Speciation of dilute hydrofluoric acid with bifluoride

1. Statement

Consider a uniform solution made from hydrogen fluoride and water alone, in equilibrium at fixed temperature and pressure. Its solutes are taken to be HF, H⁺, F⁻ and the bifluoride ion HF₂⁻, where H⁺ denotes the hydrated proton. The self-ionisation of water is left out. The solution is taken to be ideal, so that the activity of each solute is proportional to its molar concentration. The two equilibria and their constants are

HF ⇌ H⁺ + F⁻,  K₁ = [H⁺][F⁻]/[HF],
HF + F⁻ ⇌ HF₂⁻,  K₂ = [HF₂⁻]/([HF][F⁻]).

K₁ is a dissociation constant in mol/L and K₂ an association constant in L/mol, and both are positive. Write x = [HF], h = [H⁺], f = [F⁻] and b = [HF₂⁻]. Let C be the total fluoride, the amount of fluorine atoms in all species per unit volume.

The hydrogen ion concentration is

h = √[K₁x(1 + K₂x)],  (1)

where x is the root of

C = x + h(1 + 2K₂x)/(1 + K₂x)  (2)

with h taken from (1). The anion concentrations are

f = h/(1 + K₂x),  b = hK₂x/(1 + K₂x).  (3)

Three consequences are proved in Section 3.

(a) For each C > 0, equation (2) has a single positive root, and it lies between 0 and C.

(b) As C → 0, the concentrations follow the limiting laws f ≈ C, x ≈ C²/K₁ and b ≈ K₂C³/K₁.

(c) Let h₀ be the hydrogen ion concentration of an acid with the same K₁ and C that forms no bifluoride. Then h > h₀ for C > 2K₁, h = h₀ at C = 2K₁, and h < h₀ for C < 2K₁, whatever the value of K₂.

2. A model of rinse carry-over

A wafer carries liquid with C = 0.01 mol/L into a rinse. The model solution has the assumed constants K₁ = 0.0007 mol/L and K₂ = 4 L/mol, and all numbers below belong to this model. The rinse is represented by successive dilutions with pure water, each by a factor D = 10 and each followed by equilibration. Each row of the table comes from solving (2) for x and then evaluating (1) and (3). Concentrations are in mol/L, and pH = −log₁₀[h/(1 mol/L)].

C | [HF] | [H⁺] | [F⁻] | [HF₂⁻] | pH
0.01 | 0.00759 | 0.00234 | 0.00227 | 6.90 × 10⁻⁵ | 2.63
0.00100 | 4.42 × 10⁻⁴ | 5.57 × 10⁻⁴ | 5.56 × 10⁻⁴ | 9.83 × 10⁻⁷ | 3.25
1.00 × 10⁻⁴ | 1.13 × 10⁻⁵ | 8.87 × 10⁻⁵ | 8.87 × 10⁻⁵ | 3.99 × 10⁻⁹ | 4.05
1.00 × 10⁻⁵ | 1.39 × 10⁻⁷ | 9.86 × 10⁻⁶ | 9.86 × 10⁻⁶ | 5.48 × 10⁻¹² | 5.01

In the undiluted carry-over, HF holds 75.9 % of the fluorine, F⁻ holds 22.7 %, and HF₂⁻, with two atoms per ion, holds 1.38 %. This liquid lies above the crossover concentration 2K₁ = 0.0014 mol/L, and its h exceeds h₀ by 0.91 %. The three diluted liquids lie below the crossover.

The last dilution step lowers [F⁻] by a factor of 9.00, [HF] by a factor of 81.0 and [HF₂⁻] by a factor of 729. By (b), these factors tend to D, D² and D³ as C → 0 in the four-species model.

How fast does each species disappear as the acid is diluted? The plot shows the four concentrations from (1) to (3) against C on logarithmic axes, with K₁ = 0.0007 mol/L and K₂ = 4 L/mol held fixed. The curves for HF and F⁻ cross at C = 2K₁, and well below this crossover the slopes approach those of the limiting laws (b): 1 for H⁺ and F⁻, whose curves merge, 2 for HF and 3 for HF₂⁻.

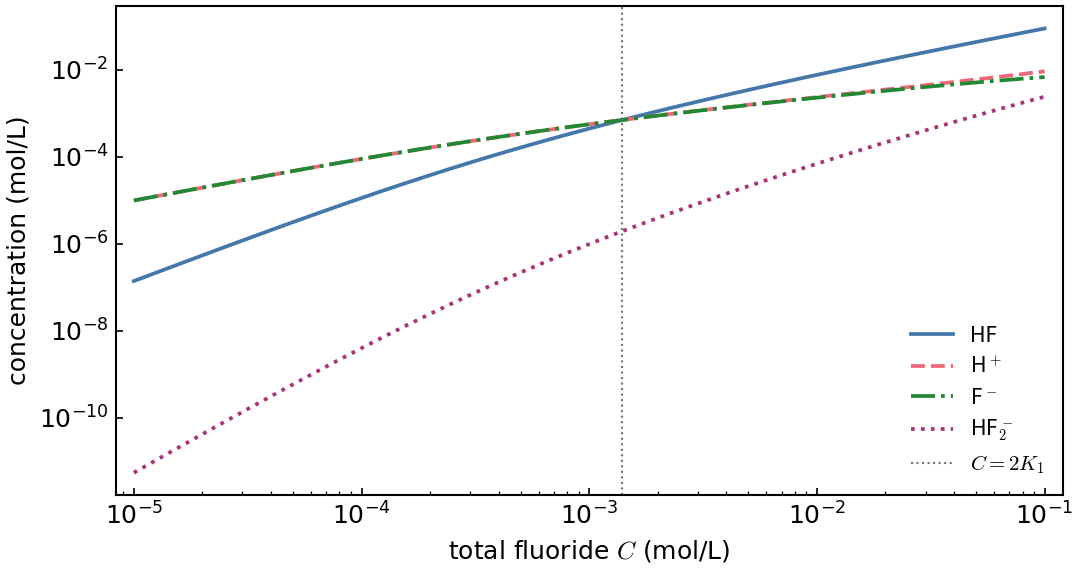

3. First derivation: mass action and balance equations

The four unknowns x, h, f and b obey two mass-action laws, the charge balance and the fluorine balance:

hf = K₁x,  (4)
b = K₂xf,  (5)
h = f + b,  (6)
C = x + f + 2b.  (7)

The method is to express the three ionic concentrations through x by means of (4) to (6), and to use (7) last.

Inserting (5) into (6) gives

h = f(1 + K₂x).  (8)

Multiply both sides by h and replace hf by K₁x according to (4):

h² = K₁x(1 + K₂x).

Since h is a concentration, the positive square root applies, and this is (1). Solving (8) for f gives the first part of (3), and (5) then gives the second part.

The fluorine contained in the two anions is

f + 2b = f(1 + 2K₂x) = h(1 + 2K₂x)/(1 + K₂x).

Inserting this into (7) gives (2). Conversely, any positive root of (2), with h, f and b from (1) and (3), satisfies (4) to (7), so the two sets of equations are equivalent.

Proof of (a). The factor that multiplies h in (2) can be written as 2 − 1/(1 + K₂x), which is positive and increases with x. By (1), h increases with x as well. The right side of (2) is therefore continuous and strictly increasing for x ≥ 0. It vanishes at x = 0 and exceeds C at x = C. It thus takes the value C once, at a point between 0 and C. The same argument shows that x and h increase with C.

Proof of (b). As C → 0, x → 0 by (a). Equation (1) then gives h/√(K₁x) → 1, and hence x/h → 0. Dividing (2) by h gives C/h → 1, and (3) gives f/h → 1. With h ≈ f ≈ C, equation (4) yields x ≈ C²/K₁, and (5) yields b ≈ K₂C³/K₁.

Proof of (c). Equations (6) and (7) combine to C = x + h + b, and (1) reads h²/K₁ = x + K₂x². Together with (5) they give

h²/K₁ + h − C = K₂x(x − f).  (9)

Without bifluoride the right side is zero, and the positive root is that of Ostwald's dilution law,

h₀ = [√(K₁² + 4K₁C) − K₁]/2.

The left side of (9) increases with h and vanishes at h₀, so h − h₀ has the sign of x − f. By (4), x/f = h/K₁, so this is also the sign of h − K₁. At h = K₁ we have x = f, and (6) and (7) give C = 2f + 2b = 2K₁. Because h increases with C, the sign of h − h₀ is that of C − 2K₁.

4. Second derivation: summing the partition function

This route counts the states of a finite sample and does not presuppose the mass-action laws. Take a volume V and put v = N_A·V, with N_A the Avogadro constant, so that a particle number divided by v is a molar concentration. The solvent is a uniform background, and the solute particles are independent and obey Boltzmann statistics.

One particle of species i has the partition function vzᵢ. The factor zᵢ has the dimension of a concentration, contains the internal and solvation free energies, and depends on neither volume nor composition. A set of Nᵢ indistinguishable particles contributes (vzᵢ)^Nᵢ/Nᵢ!. Label the four factors z_HF, z_H, z_F and z_B, with B for bifluoride.

Let the sample exchange whole HF units with a reservoir of molar chemical potential μ. A state made from N units then carries the weight λ^N, where λ = exp(μ/RT), R is the gas constant and T the temperature. Suppose that the state has n molecules HF, m ions H⁺, j ions F⁻ and k ions HF₂⁻. Counting fluorine atoms and hydrogen atoms gives

N = n + j + 2k,  N = n + m + k.

Hence m = j + k, and n, j and k run independently over the non-negative integers. The grand partition function is

Ξ = Σ(n,j,k) [(λvz_HF)ⁿ/n!] [(λvz_F)ʲ/j!] [(λ²vz_B)ᵏ/k!] [(vz_H)^(j+k)/(j + k)!].

Introduce the abbreviations

a = λz_HF,  κ₁ = z_H·z_F/z_HF,  κ₂ = z_B/(z_HF·z_F),
P = λv²z_H·z_F = v²κ₁a,
Q = λ²v²z_H·z_B = v²κ₁κ₂a².

The sum over n is the exponential series for exp(va). In the remaining sum, collect the terms with the same m = j + k and apply the binomial theorem:

Σ(j,k) PʲQᵏ/[j! k! (j + k)!] = Σ(m) (1/m!) Σ(j+k=m) PʲQᵏ/(j! k!) = Σ(m) (P + Q)ᵐ/(m!)².

The modified Bessel function of order zero has the series I₀(2y) = Σ(m) y²ᵐ/(m!)². Therefore

Ξ = exp(va) I₀(2y),  y = √(P + Q) = v√[κ₁a(1 + κ₂a)].  (10)

Mean particle numbers follow by differentiation. The number n has a Poisson distribution with mean va, so x = ⟨n⟩/v = a. Each term with m protons contains y²ᵐ, and the derivative of I₀ is I₁, so

⟨m⟩ = (y/2) d ln I₀(2y)/dy = ρy,  ρ = I₁(2y)/I₀(2y).

Division by v gives

h = ρ√[κ₁x(1 + κ₂x)].  (11)

For the anions, ⟨j⟩ = P ∂ln Ξ/∂P and ⟨k⟩ = Q ∂ln Ξ/∂Q, with the factor exp(va) held fixed. Since y depends on P and Q through their sum, these means are ⟨m⟩P/(P + Q) and ⟨m⟩Q/(P + Q). With Q/P = κ₂x they become

f = h/(1 + κ₂x),  b = hκ₂x/(1 + κ₂x).  (12)

The mean number of HF units is ⟨N⟩ = λ ∂ln Ξ/∂λ = a ∂ln Ξ/∂a, where now y varies with a. From (10),

2a dy/da = y(1 + 2κ₂a)/(1 + κ₂a).

It follows that ⟨N⟩ = va + ρy(1 + 2κ₂a)/(1 + κ₂a), and C = ⟨N⟩/v is

C = x + h(1 + 2κ₂x)/(1 + κ₂x).  (13)

Now let v → ∞ at fixed λ, so that y → ∞. The large-argument expansions of I₀ and I₁ give

ρ = 1 − 1/(4y) + O(1/y²),  (14)

and ρ tends to 1. The variance of N equals a ∂⟨N⟩/∂a and grows in proportion to v. The relative spread of N therefore falls as 1/√v, and in the limit the open sample has the composition of a closed one with total fluoride C.

It remains to identify the constants. Equations (11) and (12) give hf/x = ρ²κ₁ and b/(xf) = κ₂. In the limit these two quotients are independent of composition, and by the definitions of Section 1 they are K₁ and K₂. With ρ = 1, κ₁ = K₁ and κ₂ = K₂, equations (11), (13) and (12) are (1), (2) and (3).

5. What each route assumes

Both routes assume equilibrium in a uniform liquid, the four listed solutes, and HF as the sole source of solute. The last premise enters the first route through the absence of other ions in (6). It enters the second through the equal counts of hydrogen and fluorine atoms, which make every state of the sample neutral.

The first route takes the mass-action laws and electroneutrality as premises and treats concentrations as continuous quantities. It needs no model of the particles. Its elimination uses K₁ and K₂ as the values of the two concentration quotients in the state considered. Ideality, which makes them constants, is used when (2) is solved for x at given C and in the proofs of (a) to (c).

The omission of the self-ionisation of water enters that route in (6). If OH⁻ is admitted with K_w = h[OH⁻], the charge balance becomes h = f + b + K_w/h, and the same multiplication by h gives

h² = K₁x(1 + K₂x) + K_w.

At given x, the value h from (1) is thus multiplied by √(1 + K_w/h²), a relative increase of less than K_w/(2h²). For an assumed K_w = 1 × 10⁻¹⁴ mol²/L², this bound is 9.1 × 10⁻¹⁰ in the first row of the table and 5.1 × 10⁻⁵ in the last.

The second route assumes Boltzmann statistics for independent particles, conservation of atoms, and a reservoir of neutral HF units. The independence of the particles is its form of ideality, and the mass-action laws are among its results. It needs the limit of large volume to reach (1), because a finite neutral sample at the same x has all three ionic concentrations multiplied by ρ. By (14), the condition on the volume is y ≫ 1, where y is the number of hydrogen ions that (1) assigns to that volume. For a neutral cube of edge 30 nm in exchange with the undiluted model carry-over, y = 38.0 and the ionic concentrations lie 0.66 % below those of the first row of the table.